# The first odd power in the dispersion energy of two S-state atoms

The long-range interaction energy of two neutral atoms at nuclear separation $R$ is written as

$$E(R)=-\sum_n \frac{C_n}{R^n}. \tag{1}$$

With this sign convention a positive $C_n$ gives an attractive term and a negative $C_n$ a repulsive one. We consider two atoms in S states, that is, states of zero total orbital angular momentum. We show that the first odd power in (1) is $n=11$, derive a formula for $C_{11}$, find its sign for identical atoms, and evaluate it for a model of two magnesium atoms.

## 1. Premises and units

We use atomic units: $\hbar$, the electron mass, the elementary charge and $4\pi\varepsilon_0$ all equal 1. Energies are then in hartrees, $E_h$ = 27.21 eV, and lengths in bohrs, $a_0$ = 0.0529 nm. The unit of $C_n$ is $E_h a_0^n$.

The results hold under four premises.

1. The nuclei are fixed. Atom B lies at distance $R$ from atom A along the positive $z$ axis, and the coordinate axes on the two atoms are parallel.
2. The charges of A and B interact through the instantaneous Coulomb law, so there is no retardation.
3. Each electron belongs to one atom, and overlap and exchange between the atoms are left out. The multipole expansion is inserted term by term into perturbation theory, and (1) is the resulting formal series in $1/R$.
4. Each atom is neutral and has a real, spin-free Hamiltonian that is unchanged by rotations and by inversion through its nucleus. Its ground level is an S state of definite parity, has no orbital degeneracy, and is separated from the excited levels by a gap.

No operator below acts on spin, so the spin states stay fixed and non-degenerate perturbation theory applies. We write $h_A$ for the Hamiltonian of A minus its ground-state energy, and likewise $h_B$. The eigenvalues of these operators are the excitation energies.

## 2. The interaction as a multipole series

The multipole operators of an atom are

$$Q_{lm}=\sqrt{\frac{4\pi}{2l+1}}\;\sum_i r_i^{\,l}\,Y_{lm}(\theta_i,\phi_i),$$

where the sum runs over its electrons and the spherical harmonics have the Condon–Shortley phase. The rank $l=1$ is the dipole and $l=2$ the quadrupole. The electron charge is left out because it enters the interaction squared. The two axial components needed most are

$$d=Q_{10}=\sum_i z_i,\qquad q=Q_{20}=\sum_i\left(z_i^2-\tfrac12x_i^2-\tfrac12y_i^2\right).$$

The two-centre expansion of the Coulomb potential holds when the distances of two charges from their own nuclei add up to less than $R$. With rank $l$ on A and rank $\lambda$ on B it gives the interaction

$$V=\sum_{l,\lambda\ge1}\frac{V_{l\lambda}}{R^{\,l+\lambda+1}},\qquad V_{l\lambda}=\sum_m K^{m}_{l\lambda}\,Q^A_{lm}\,Q^B_{\lambda,-m}, \tag{2}$$

$$K^m_{l\lambda}=\frac{(-1)^\lambda\,(l+\lambda)!}{\sqrt{(l+m)!\,(l-m)!\,(\lambda+m)!\,(\lambda-m)!}}. \tag{3}$$

Here $|m|$ runs up to the smaller of $l$ and $\lambda$. Rank zero is absent because the nuclear and electronic charges of each atom cancel. For dipoles and quadrupoles, (3) gives these values of $K^m_{l\lambda}$:

| $(l,\lambda)$ | $m=0$ | $m=\pm1$ | $m=\pm2$ |
|---|---|---|---|
| $(1,1)$ | $-2$ | $-1$ | none |
| $(1,2)$ | $3$ | $\sqrt3$ | none |
| $(2,1)$ | $-3$ | $-\sqrt3$ | none |
| $(2,2)$ | $6$ | $4$ | $1$ |

For one electron on each atom, the first row is the dipole–dipole coupling $V_{11}=x_Ax_B+y_Ay_B-2z_Az_B$. It carries $R^{-3}$, the slowest decay in (2).

## 3. First and second order give no odd power

Let $|0\rangle$ be the product of the two atomic ground states. Let $|u\rangle$ be the excited product states, with excitation energies $\Delta_u>0$. Sums over states include the continuum. With

$$G=\sum_{u}\frac{|u\rangle\langle u|}{\Delta_u},$$

Rayleigh–Schrödinger perturbation theory gives

$$E^{(1)}=\langle0|V|0\rangle,\qquad E^{(2)}=-\langle0|VGV|0\rangle,$$

$$E^{(3)}=\langle0|VGVGV|0\rangle-E^{(1)}\langle0|VG^2V|0\rangle. \tag{4}$$

Acting on an S state, $Q_{lm}$ produces a state of angular momentum $l$ and projection $m$. For $l\ge1$ this state is orthogonal to the ground state. Hence $E^{(1)}=0$, and the last term of (4) drops out.

Each $\Delta_u$ is the sum of an excitation energy of A and one of B, so the denominators tie the two atoms together. The identity $1/\Delta=\int_0^\infty e^{-s\Delta}\,ds$ separates them. Since $V|0\rangle$ has no ground-state component,

$$GV|0\rangle=\int_0^\infty ds\;e^{-sh_A}\,e^{-sh_B}\,V|0\rangle. \tag{5}$$

Under the integral, each term of the energy is now a product of an average over A and an average over B.

In second order each atom contributes an average of two multipoles. The operator $e^{-sh}$ conserves angular momentum, and $Q_{lm}^\dagger=(-1)^mQ_{l,-m}$. For either atom, with angle brackets denoting its ground-state average, it follows that

$$\langle Q_{lm}\,e^{-sh}\,Q_{l'm'}\rangle=(-1)^m\,\delta_{ll'}\,\delta_{m,-m'}\,f_l(s),\qquad f_l(s)=\langle Q_{l0}\,e^{-sh}\,Q_{l0}\rangle.$$

The two factors $(-1)^m$ from A and B cancel. The remaining sum over $m$ follows from Vandermonde's identity:

$$\sum_m\left(K^m_{l\lambda}\right)^2=\sum_m\binom{l+\lambda}{l+m}\binom{l+\lambda}{l-m}=\binom{2l+2\lambda}{2l}.$$

The second-order energy is therefore

$$E^{(2)}=-\sum_{l,\lambda\ge1}\binom{2l+2\lambda}{2l}\frac{1}{R^{\,2(l+\lambda+1)}}\int_0^\infty f_l^A(s)\,f_\lambda^B(s)\,ds. \tag{6}$$

Its powers are $R^{-6},R^{-8},R^{-10},\dots$, all even. An odd power has to come from third or higher order.

## 4. Selection rules in third order

Apply (5) to both factors $G$ in (4), the left one through the adjoint of (5):

$$E^{(3)}=\int_0^\infty\!\!\int_0^\infty ds\,dt\;\langle0|V\,e^{-s(h_A+h_B)}\,V\,e^{-t(h_A+h_B)}\,V|0\rangle. \tag{7}$$

Call the three factors $V$ steps 1, 2 and 3, from left to right, and let step $i$ have the ranks $(l_i,\lambda_i)$. By (2), such a term falls as $R^{-n}$ with

$$n=(l_1+l_2+l_3)+(\lambda_1+\lambda_2+\lambda_3)+3. \tag{8}$$

Atom A contributes the average

$$M=\langle Q_{l_1m_1}\,e^{-sh}\,Q_{l_2m_2}\,e^{-th}\,Q_{l_3m_3}\rangle,$$

and atom B contributes the same kind of average with ranks $\lambda_i$ and projections $-m_i$. Two symmetries restrict each average separately.

**Rotation.** An S state is unchanged by rotations, so the average picks out the scalar part of the product of three multipoles. Three angular momenta couple to zero in at most one way, and the coefficients of that coupling are the Wigner $3j$ symbols. By the Wigner–Eckart theorem,

$$M\propto\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}, \tag{9}$$

with a factor that does not depend on the $m_i$. Thus $M$ vanishes unless $m_1+m_2+m_3=0$ and the triangle rule $|l_1-l_2|\le l_3\le l_1+l_2$ holds.

**Parity.** Invert the electrons of one atom through its nucleus. This leaves $h$ unchanged and multiplies $Q_{lm}$ by $(-1)^l$. The ground state is multiplied by its parity $\pm1$, which enters the average twice and cancels. Hence $M=(-1)^{l_1+l_2+l_3}M$, and $M$ vanishes unless the sum of the ranks is even.

By (8), an $R^{-9}$ term would need the ranks $(1,1,1)$ on both atoms. These satisfy the triangle rule, but their sum is odd, so parity removes them. **The pair energy has no $R^{-9}$ term.**

Each rank is at least 1, so the smallest even sum is 4. It belongs to $(1,1,2)$ and its permutations, which satisfy the triangle rule. With this set on both atoms, (8) gives

$$n=4+4+3=11.$$

Both rank sums in (8) are even, so every third-order power is odd: $R^{-11},R^{-13},\dots$

A term of order $k$ in perturbation theory contains $k$ factors $V$, each falling at least as fast as $R^{-3}$. Fourth order therefore starts no earlier than $R^{-12}$, with four dipole–dipole steps. It follows that $C_7=C_9=0$, that $C_6$, $C_8$ and $C_{10}$ are of second order, and that the whole of $C_{11}$ is of third order.

## 5. The coefficient of $R^{-11}$

### Atomic factors

On each atom the quadrupole can stand at step $p=1$, 2 or 3. Define the three corresponding averages with all projections zero:

$$F_1=\langle q\,e^{-sh}\,d\,e^{-th}\,d\rangle,\qquad F_2=\langle d\,e^{-sh}\,q\,e^{-th}\,d\rangle,\qquad F_3=\langle d\,e^{-sh}\,d\,e^{-th}\,q\rangle. \tag{10}$$

These functions of $s$ and $t$ are real, because $d$, $q$ and $h$ are real and the ground state can be chosen real. Taking the adjoint gives $F_1(s,t)=F_3(t,s)$.

By (9), the average with any other projections is $M=wF_p$. The weight $w$ is the $3j$ symbol divided by its value at zero projections. For an even rank sum, a $3j$ symbol is unchanged when its columns are permuted or all projections are reversed. One table therefore serves both atoms and all three positions:

| Dipole projections | Quadrupole projection | $w$ |
|---|---|---|
| $0,\ 0$ | $0$ | $1$ |
| $\pm1,\ \mp1$ | $0$ | $1/2$ |
| $\pm1,\ 0$ | $\mp1$ | $-\sqrt3/2$ |
| $\pm1,\ \pm1$ | $\mp2$ | $\sqrt{3/2}$ |

Let the quadrupole of A stand at step $p$ and that of B at step $p'$. The $R^{-11}$ part of (7) consists of nine terms:

$$E_{11}=\frac{1}{R^{11}}\sum_{p,p'=1}^{3}W_{pp'}\,I_{pp'},\qquad I_{pp'}=\int_0^\infty\!\!\int_0^\infty F_p^A\,F_{p'}^B\,ds\,dt, \tag{11}$$

$$W_{pp'}=\sum_{m_1+m_2+m_3=0}K^{m_1}_{l_1\lambda_1}K^{m_2}_{l_2\lambda_2}K^{m_3}_{l_3\lambda_3}\;w^A\,w^B.$$

The integrals $I_{pp'}$ hold the properties of the atoms, and the $W_{pp'}$ are pure numbers. Reordering the steps does not change the sum that defines $W_{pp'}$, so there are two cases to evaluate.

### Both quadrupoles at the same step

For $p=p'$, take the steps in the order $V_{11},V_{11},V_{22}$. Both atoms then have the same weight.

| $(m_1,m_2,m_3)$ | Number of terms | Product of the $K$ | $w^Aw^B$ | Contribution |
|---|---|---|---|---|
| $(0,0,0)$ | $1$ | $24$ | $1$ | $24$ |
| $(\pm1,\mp1,0)$ | $2$ | $6$ | $1/4$ | $3$ |
| $(\pm1,0,\mp1)$ and $(0,\pm1,\mp1)$ | $4$ | $8$ | $3/4$ | $24$ |
| $(\pm1,\pm1,\mp2)$ | $2$ | $1$ | $3/2$ | $3$ |

The contributions add up to $W_{pp}=54$.

### The quadrupoles at different steps

For $p\ne p'$, take the order $V_{11},V_{12},V_{21}$. The quadrupole of B is at step 2 and that of A at step 3. Every step contains a dipole, so no projection exceeds 1 in magnitude.

| $(m_1,m_2,m_3)$ | Number of terms | Product of the $K$ | $w^Aw^B$ | Contribution |
|---|---|---|---|---|
| $(0,0,0)$ | $1$ | $18$ | $1$ | $18$ |
| $(\pm1,\mp1,0)$ | $2$ | $3\sqrt3$ | $-\sqrt3/4$ | $-9/2$ |
| $(\pm1,0,\mp1)$ | $2$ | $3\sqrt3$ | $-\sqrt3/4$ | $-9/2$ |
| $(0,\pm1,\mp1)$ | $2$ | $6$ | $3/4$ | $9$ |

The contributions add up to $W_{pp'}=18$.

### Result

The two cases combine into $W_{pp'}=18+36\,\delta_{pp'}$. Insert this in (11) and use the convention $E_{11}=-C_{11}/R^{11}$ of (1):

$$\boxed{\,C_{11}=-\int_0^\infty\!\!\int_0^\infty\left[18\Big(\sum_pF_p^A\Big)\Big(\sum_pF_p^B\Big)+36\sum_pF_p^AF_p^B\right]ds\,dt\,} \tag{12}$$

This holds for like or unlike atoms under the premises of Section 1. It needs three functions of each isolated atom.

## 6. Identical atoms

### The term is repulsive

For identical atoms $F_p^A=F_p^B$, and the integrand of (12) is a sum of squares of real functions. Therefore

$$C_{11}\le0.$$

At $s=t=0$ the exponentials in (10) equal 1. Since $d$ and $q$ commute, all three functions then take the same value,

$$T=\langle d^2q\rangle.$$

If $T\ne0$, the integrand is positive near the origin and $C_{11}$ is strictly negative. The $R^{-11}$ term is then repulsive. By contrast, every term of (6) is attractive, because each $f_l$ is a sum of decaying exponentials with non-negative weights.

### Sum over states

The state $d|0\rangle$ of one atom consists of P states (angular momentum 1), and $q|0\rangle$ of D states (angular momentum 2), all with projection zero. Denote their excitation energies by $\epsilon_n$ and $\eta_k$, choose the states real, and define

$$a_{nn'}=\langle0|d|P_n\rangle\langle P_n|q|P_{n'}\rangle\langle P_{n'}|d|0\rangle,\qquad b_{nk}=\langle0|d|P_n\rangle\langle P_n|d|D_k\rangle\langle D_k|q|0\rangle.$$

Inserting these states in (10) gives

$$F_2=\sum_{n,n'}a_{nn'}\,e^{-s\epsilon_n-t\epsilon_{n'}},\qquad F_3=\sum_{n,k}b_{nk}\,e^{-s\epsilon_n-t\eta_k}.$$

For identical atoms $I_{pp'}=I_{p'p}$. Exchanging $s$ and $t$ also gives $I_{11}=I_{33}$ and $I_{12}=I_{23}$. The nine terms thus reduce to four:

$$C_{11}=-\left(54\,I_{22}+108\,I_{33}+72\,I_{23}+36\,I_{13}\right). \tag{13}$$

Each integration of an exponential returns one energy denominator. With all indices summed,

$$I_{22}=\sum\frac{a_{nn'}\,a_{\nu\nu'}}{(\epsilon_n+\epsilon_\nu)(\epsilon_{n'}+\epsilon_{\nu'})},\qquad I_{33}=\sum\frac{b_{nk}\,b_{\nu\kappa}}{(\epsilon_n+\epsilon_\nu)(\eta_k+\eta_\kappa)},$$

$$I_{23}=\sum\frac{a_{nn'}\,b_{\nu\kappa}}{(\epsilon_n+\epsilon_\nu)(\epsilon_{n'}+\eta_\kappa)},\qquad I_{13}=\sum\frac{b_{nk}\,b_{\nu\kappa}}{(\eta_k+\epsilon_\nu)(\epsilon_n+\eta_\kappa)}. \tag{14}$$

### Two hydrogen atoms

The hydrogen ground state $\psi_0\propto e^{-r}$ has the radial moments $\mu_k=\langle r^k\rangle=(k+2)!/2^{k+1}$. The angular average of $\cos^2\theta\,(3\cos^2\theta-1)/2$ is $2/15$. Hence $T=2\mu_4/15=3$, and the term is repulsive.

To evaluate (14), expand the P states ($l=1$) and D states ($l=2$) in the functions $\sqrt{4\pi}\,r^{l+i}\,Y_{l0}\,\psi_0$. Integration by parts gives $\langle f\psi_0|h|g\psi_0\rangle=\tfrac12\langle\nabla f\cdot\nabla g\rangle$ for real $f$ and $g$. The overlap and energy matrices are then

$$S_{ij}=\mu_{2l+i+j},\qquad h_{ij}=\tfrac12\left[(l+i)(l+j)+l(l+1)\right]\mu_{2l+i+j-2}.$$

The solutions of the eigenvalue problem $h\,\mathbf c=\epsilon\,S\,\mathbf c$ take the place of the excited states. In the basis $i=0,\dots,4$, equations (13) and (14) give $C_{11}$ = −3475 atomic units for H–H.

## 7. An atom for which the sums close

Take a model atom with a rigid point core of charge $+N$ and $N$ independent electrons in the same ground orbital, so that $N$ is 1 or 2. Each electron is bound by the potential $\omega^2r^2/2$. The orbital $\psi_0\propto e^{-\omega r^2/2}$ gives each Cartesian coordinate the variance $\sigma^2=1/(2\omega)$.

Each $Q_{lm}$ is a homogeneous polynomial of degree $l$ that satisfies Laplace's equation. For one electron, therefore,

$$h\,(Q_{lm}\psi_0)=\psi_0\left(-\tfrac12\nabla^2+\omega\,\mathbf r\cdot\nabla\right)Q_{lm}=l\omega\,Q_{lm}\psi_0.$$

The same eigenvalue holds for the sum over electrons. Each multipole thus excites a single level, and $\epsilon=\omega$, $\eta=2\omega$.

**Third order.** Equation (10) becomes

$$F_1=Te^{-2\omega s-\omega t},\qquad F_2=Te^{-\omega s-\omega t},\qquad F_3=Te^{-\omega s-2\omega t}.$$

In $T=\langle d^2q\rangle$, a term in which some electron appears in just one factor averages to zero. What remains are the $N$ terms with all three factors on the same electron. The Gaussian moments are $\langle r^{2l}\rangle=(2l+1)!!\,\sigma^{2l}$, where $!!$ denotes the product of the odd integers up to the given one. So

$$T=\tfrac{2}{15}N\langle r^4\rangle=2N\sigma^4=\frac{N}{2\omega^2}.$$

The integrals $I_{22}$, $I_{33}$, $I_{23}$ and $I_{13}$ equal $T^2/\omega^2$ times $1/4$, $1/8$, $1/6$ and $1/9$. Equation (13) gives

$$C_{11}=-\left(\frac{54}{4}+\frac{108}{8}+\frac{72}{6}+\frac{36}{9}\right)\frac{T^2}{\omega^2}=-\frac{43\,N^2}{4\,\omega^6}. \tag{15}$$

**Second order.** The same moments give $f_l(s)=N(2l-1)!!\,\sigma^{2l}e^{-l\omega s}$. Collect the terms of (6) with $l+\lambda=J$, and use

$$\binom{2J}{2l}(2l-1)!!\,(2\lambda-1)!!=(2J-1)!!\binom{J}{l}.$$

The binomial coefficients for $l=1,\dots,J-1$ add up to $2^J-2$. The second-order coefficients are therefore

$$C^{(2)}_{2J+2}=\frac{(2J-1)!!\,(2^J-2)}{J}\,\frac{N^2\sigma^{2J}}{\omega},\qquad J=2,3,\dots \tag{16}$$

**Fourth order.** The $R^{-12}$ part of fourth order comes from $V_{11}$ alone. This operator couples the collective coordinates $N^{-1/2}\sum_i\mathbf r_i$ of the two atoms, which are oscillators of unit mass and frequency $\omega$. Along $x$, $y$ and $z$ the coupling constant is $gN/R^3$, with $g=1,1,-2$. The sum and difference coordinates are normal modes with squared frequencies $\omega^2\pm gN/R^3$. For $R^3>2N/\omega^2$ these are positive, and the zero-point energy changes by

$$\frac12\sum_g\left[\sqrt{\omega^2+\frac{gN}{R^3}}+\sqrt{\omega^2-\frac{gN}{R^3}}-2\omega\right]=-\frac{3N^2}{4\omega^3R^6}-\frac{45N^4}{64\,\omega^7R^{12}}-\dots$$

The first term agrees with (16) for $J=2$. There is no $R^{-9}$ term, as Section 4 requires, and fourth order does contribute at $R^{-12}$. Third order has no even powers, so

$$C_{12}=C_{12}^{(2)}+\frac{45N^4}{64\,\omega^7}. \tag{17}$$

## 8. Numerical illustration: a model of Mg–Mg

Represent each magnesium atom by the model of Section 7, with two assumed parameters: $N$ = 2 active electrons and an excitation energy $\hbar\omega$ = 4.5 eV. The numbers below belong to this model.

In atomic units $\omega$ = 0.165, $\sigma^2$ = 3.02 and $T$ = 36.6. The root-mean-square radius of the orbital, $\sqrt3\,\sigma$, is 0.159 nm. We take the separation $R$ = 1 nm, which satisfies $R^3>2N/\omega^2$. Equations (15), (16) and (17) give:

| $n$ | Order in $V$ | $C_n$ (atomic units) | $-C_n/R^n$ (meV) |
|---|---|---|---|
| 6 | second | 663 | −0.396 |
| 8 | second | 2.01 × 10⁴ | −0.0336 |
| 9 | third, removed by parity | 0 | 0 |
| 10 | second | 7.43 × 10⁵ | −0.00348 |
| 11 | third | −2.10 × 10⁶ | 5.21 × 10⁻⁴ |
| 12 | second and fourth | 3.80 × 10⁷ | −4.98 × 10⁻⁴ |

The $R^{-11}$ term is the one repulsive entry in the table. At this separation it offsets 15.0% of the $R^{-10}$ term and 0.132% of the leading $R^{-6}$ term. The attractive $R^{-12}$ term has 95.6% of its magnitude. These two terms cancel at $R=C_{12}/|C_{11}|$, which is 0.956 nm, and at greater separations the repulsive $R^{-11}$ term is the larger of the two.

The magnitude of each higher term relative to the leading one, $|C_n|/(C_6R^{n-6})$, is plotted against $R$ on logarithmic axes for the model with $N$ = 2 and $\hbar\omega$ = 4.5 eV. Each term gives a straight line of slope $6-n$, and the lines for $n=11$ and $n=12$ cross at 0.956 nm. Over the whole range shown, the repulsive $R^{-11}$ term stays smaller than the attractive $R^{-8}$ and $R^{-10}$ terms.

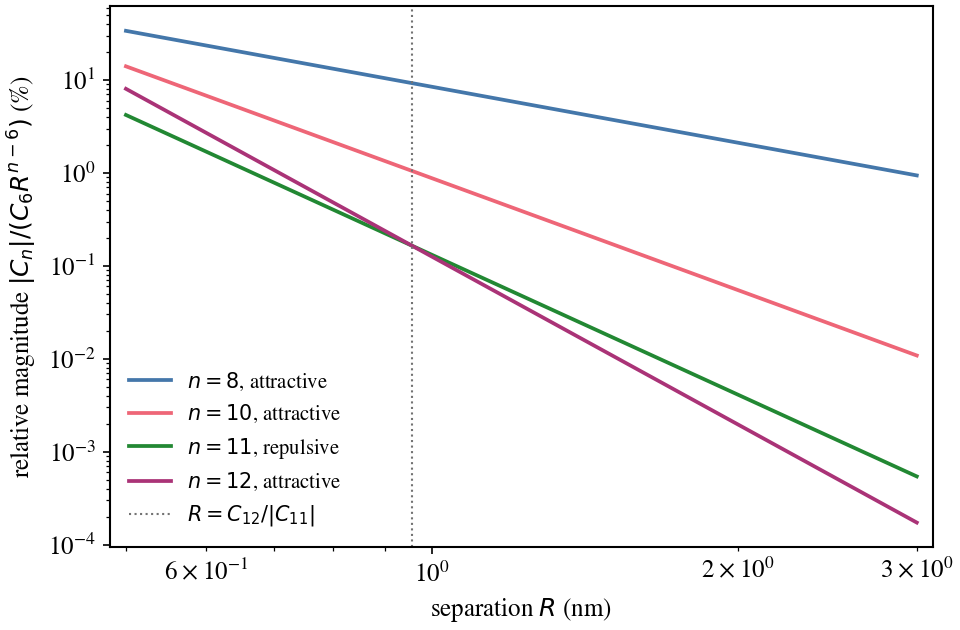

